Zero-state average run length of a one-sided chart with an action limit and a two-of-three warning rule

QUESTION

The removal rate of a tungsten polisher is charted on its lower side, one monitor wafer per point. A point below the action limit gives a signal. Two points out of three successive ones in the warning zone, which lies between the action limit and a higher warning limit, also give a signal. Derive the mean number of points up to the signal when the chart starts with an empty history. Apply the result to a model polisher with a worn pad.

SOLUTION

1. Premises and conventions

(P1) The points are independent and have the same distribution. Each point falls in one of three zones:

A: beyond the action limit, with probability a,
W: in the warning zone, with probability w,
C: elsewhere, with probability c = 1 − a − w.

The numbers a, w and c are non-negative, and a + w > 0. High removal rates belong to zone C, because the chart is one-sided.

(P2) The chart signals at point n if point n is in A, or if at least two of the points n, n − 1, n − 2 are in W. At the first and second points, the rule uses the points that exist. Two warnings in the first two points therefore give a signal at the second point.

(P3) The run length N is the number of points up to and including the one that signals. The zero-state average run length (ARL) is the mean of N for a chart that starts without earlier points. The zone probabilities a, w and c hold from the first point on.

2. The states

Suppose that no signal has occurred so far. What matters for the next decision is the zone of the last two points, since the rule looks at three points including the new one. These two points cannot both be in W, because the chart would have signalled at the later of them. Neither can be in A. Three cases remain:

State 0: neither of the last two points is in W.
State 1: the last point is in W.
State 2: the last point is in C and the one before it is in W.

An empty history contains no warning, so the chart starts in state 0. A history of one point in C also belongs to state 0, and a history of one point in W belongs to state 1.

3. The transitions

From state 0:
• A gives a signal.
• W is the single warning among the latest three points, so the chart moves to state 1.
• C leaves the last two points without a warning, so the chart stays in state 0.

From state 1:
• A gives a signal.
• W is the second warning in two successive points and gives a signal.
• C puts the warning one place back, so the chart moves to state 2.

From state 2:
• A gives a signal.
• W completes the pattern W, C, W, which has two warnings in three points, and gives a signal.
• C completes the pattern W, C, C. The warning is no longer among the last two points, so the chart returns to state 0.

By (P1) the next zone is independent of the past. The sequence of states is therefore a Markov chain that ends at the signal. Its transition probabilities among the states 0, 1, 2 form the matrix

        to 0   to 1   to 2
from 0    c      w      0
from 1    0      0      c
from 2    c      0      0

The probability missing from each row sum is the probability of a signal at the next point: a from state 0, and a + w from states 1 and 2.

4. The mean run lengths are finite

Equations between means may be solved by subtraction if the means are finite. This has to be shown first.

From state 0, a signal occurs within two points if the first point is in A, or if both points are in W. These events exclude each other, so the probability of a signal within two points is at least a + w². From states 1 and 2, a signal occurs at the very next point with probability a + w. Since w ≤ 1, this is at least a + w² as well.

Put s = a + w². Because a + w > 0, at least one of a and w is positive, and so s > 0. Each successive pair of points ends the run with probability at least s, whatever the state at its start. Hence

P(N > 2k) ≤ (1 − s)^k, k = 0, 1, 2, …

For a positive whole number N, the mean is the sum of P(N > n) over n = 0, 1, 2, … Since P(N > 2k + 1) ≤ P(N > 2k), this gives

E[N] ≤ 2 Σₖ (1 − s)^k = 2/s.

The bound holds for each starting state, so all three means are finite.

5. The equations

Let L₀, L₁, L₂ be the mean numbers of further points up to the signal from states 0, 1, 2. The next point is counted in every case. If it gives no signal, the mean for the new state is added. The law of total expectation gives

L₀ = 1 + c L₀ + w L₁   (i)
L₁ = 1 + c L₂   (ii)
L₂ = 1 + c L₀   (iii)

6. The solution

Insert (iii) in (ii):

L₁ = 1 + c (1 + c L₀) = 1 + c + c² L₀.

Insert this in (i):

L₀ = 1 + c L₀ + w (1 + c) + w c² L₀.

Collect the terms in L₀ on the left:

(1 − c − w c²) L₀ = 1 + w (1 + c).

Call the bracket D. To divide by it, we need D ≠ 0. With 1 − c = a + w,

D = 1 − c − w c² = a + w − w c² = a + w (1 − c²).

Both terms are non-negative. If a > 0, then D > 0. If a = 0, then w > 0 and c = 1 − w < 1, so again D > 0. The division is allowed, and

ARL = L₀ = [1 + w (1 + c)] / (1 − c − w c²).   (iv)

This is the required result.

The other two means follow by back-substitution. From (iii),

L₂ = [D + c + w c (1 + c)] / D
= [1 − c − w c² + c + w c + w c²] / D
= (1 + w c) / D.

From (ii),

L₁ = [D + c (1 + w c)] / D
= [1 − c − w c² + c + w c²] / D
= 1 / D.

Equation (i) confirms the set: 1 + c L₀ + w L₁ has the numerator

D + c + w c + w c² + w = 1 + w + w c,

which is the numerator of L₀.

7. Second derivation, by listing the runs without a signal

Write the zones of the first n points as a word of n letters. The event N > n means that the word contains no A and that any two letters W have at least two letters C between them.

Read such a word from the left. If the next letter is C, cut it off as a block C. If the next letter is W and at least two letters follow, these two must be C, so cut off a block WCC. If fewer than two letters follow the W, the word ends in W or in WC. Every word without a signal is thus a series of blocks C and WCC, followed by one of three tails: nothing, W, or WC. The reading rule makes the division unique. Conversely, every such series with such a tail is free of signals, because each W inside a block is followed by two letters C.

By independence, the probability of a word is the product of its letter probabilities. The blocks contribute c and w c², and the tails contribute 1, w and w c. All series of m blocks together contribute (c + w c²)^m. Since E[N] is the sum of P(N > n) over n, it is the sum over all words without a signal:

E[N] = (1 + w + w c) Σₘ (c + w c²)^m, m = 0, 1, 2, …

All terms are non-negative, so their order is free. The ratio c + w c² equals 1 − D, which is less than 1. The geometric series has the sum 1/D, and

E[N] = (1 + w + w c) / (1 − c − w c²),

in agreement with (iv). The numerator comes from the three possible tails, and the denominator comes from the two kinds of block.

The same listing gives the probabilities of short runs. With three points, a word without a signal has no W or one W in any of three places:

P(N > 3) = c³ + 3 w c².

With four points, there may be no W, one W in any of four places, or two in the pattern W, C, C, W:

P(N > 4) = c⁴ + 4 w c³ + w² c².   (v)

8. Limiting cases

No warning zone: for w = 0 we have 1 − c = a, and (iv) becomes ARL = 1/a. This is the mean of the geometric distribution for an action limit alone.

No action zone: for a = 0 we have 1 − c = w, so D = w (1 − c²) = w² (1 + c), and

ARL = [1 + w (1 + c)] / [w² (1 + c)] = 1/[w² (1 + c)] + 1/w.

For w = 1 and c = 0 this gives 2, as it must: every point is a warning, and the second one signals.

9. What the warning rule contributes

The action limit gives the signal at point n if the run has lasted beyond point n − 1 and point n is in A. The first event depends on the first n − 1 points, so it is independent of the second. Summation over n gives

P(signal from the action limit) = a Σₙ P(N > n − 1) = a · ARL, n = 1, 2, 3, …

The remaining probability belongs to the warning rule:

P(signal from the warning rule) = 1 − a · ARL
= [D − a − a w (1 + c)] / D.

Insert D = a + w (1 − c)(1 + c):

= w (1 + c)(1 − c − a) / D = w² (1 + c) / D,   (vi)

because 1 − c − a = w. For a > 0, division by a gives

1/a − ARL = w² (1 + c) / (a D).   (vii)

The right side is positive for w > 0. With the action limit unchanged, adding the warning rule therefore shortens the ARL. This holds for a process on target, where a signal is a false alarm, as well as for a process with a lowered rate.

10. Zone probabilities on the lower side

Let the removal rate X be normally distributed with mean μ and standard deviation σ. Let ℓ₁ be the action limit and ℓ₂ > ℓ₁ the warning limit. Zone A is X < ℓ₁, and zone W is ℓ₁ ≤ X < ℓ₂. With the standard normal distribution function Φ,

a = Φ((ℓ₁ − μ)/σ),
a + w = Φ((ℓ₂ − μ)/σ),
c = 1 − Φ((ℓ₂ − μ)/σ).

A lower mean μ raises both arguments. It therefore raises a and lowers c.

11. Numerical illustration: tungsten polishing with a worn pad

The model polisher has an assumed mean removal rate of 6.0 nm/s with a fresh pad and an assumed mean of 5.7 nm/s with a worn pad. The assumed standard deviation is 0.2 nm/s in both conditions. The given limits are ℓ₁ = 5.4 nm/s for action and ℓ₂ = 5.6 nm/s for warning. The pad is worn from the first charted wafer on, and its mean rate stays constant during the run, as (P1) and (P3) require.

Standardised limits for the worn pad:

(ℓ₁ − μ)/σ = −1.50
(ℓ₂ − μ)/σ = −0.500

Zone probabilities:

a = 0.06681
w = 0.2417
c = 0.6915

Denominator and numerator of (iv):

D = 1 − c − w c² = 0.1930
1 + w (1 + c) = 1.409

Average run length with the worn pad:

ARL = 7.30 monitor wafers.

The action limit alone would need 1/a = 15.0 monitor wafers on average. By (vi), the warning rule gives the signal in 51.2 % of the runs. By (v), the probability of a signal within the first four wafers is 1 − P(N > 4) = 0.424.

For the fresh pad, the same limits and formulas give a = 0.00135, w = 0.0214 and c = 0.9772. The mean run length to a false alarm is then 451 monitor wafers, against 741 for the action limit alone. In this model the warning rule shortens the mean time to detect the worn pad, and it also makes false alarms more frequent.

The plot below shows the ARL against the mean removal rate μ, with and without the warning rule, for σ = 0.2 nm/s, ℓ₁ = 5.4 nm/s and ℓ₂ = 5.6 nm/s. Both curves rise steeply with μ, and the curve with the warning rule is the lower one throughout. On the logarithmic scale the gap is widest between the two marked pad conditions, so the rule shortens the ARL by the largest factor at a mean rate between those of the worn and the fresh pad.

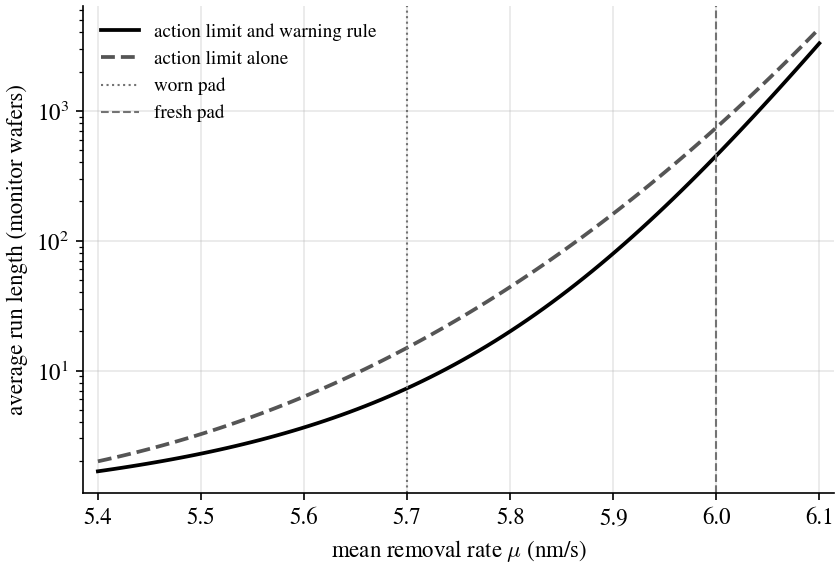

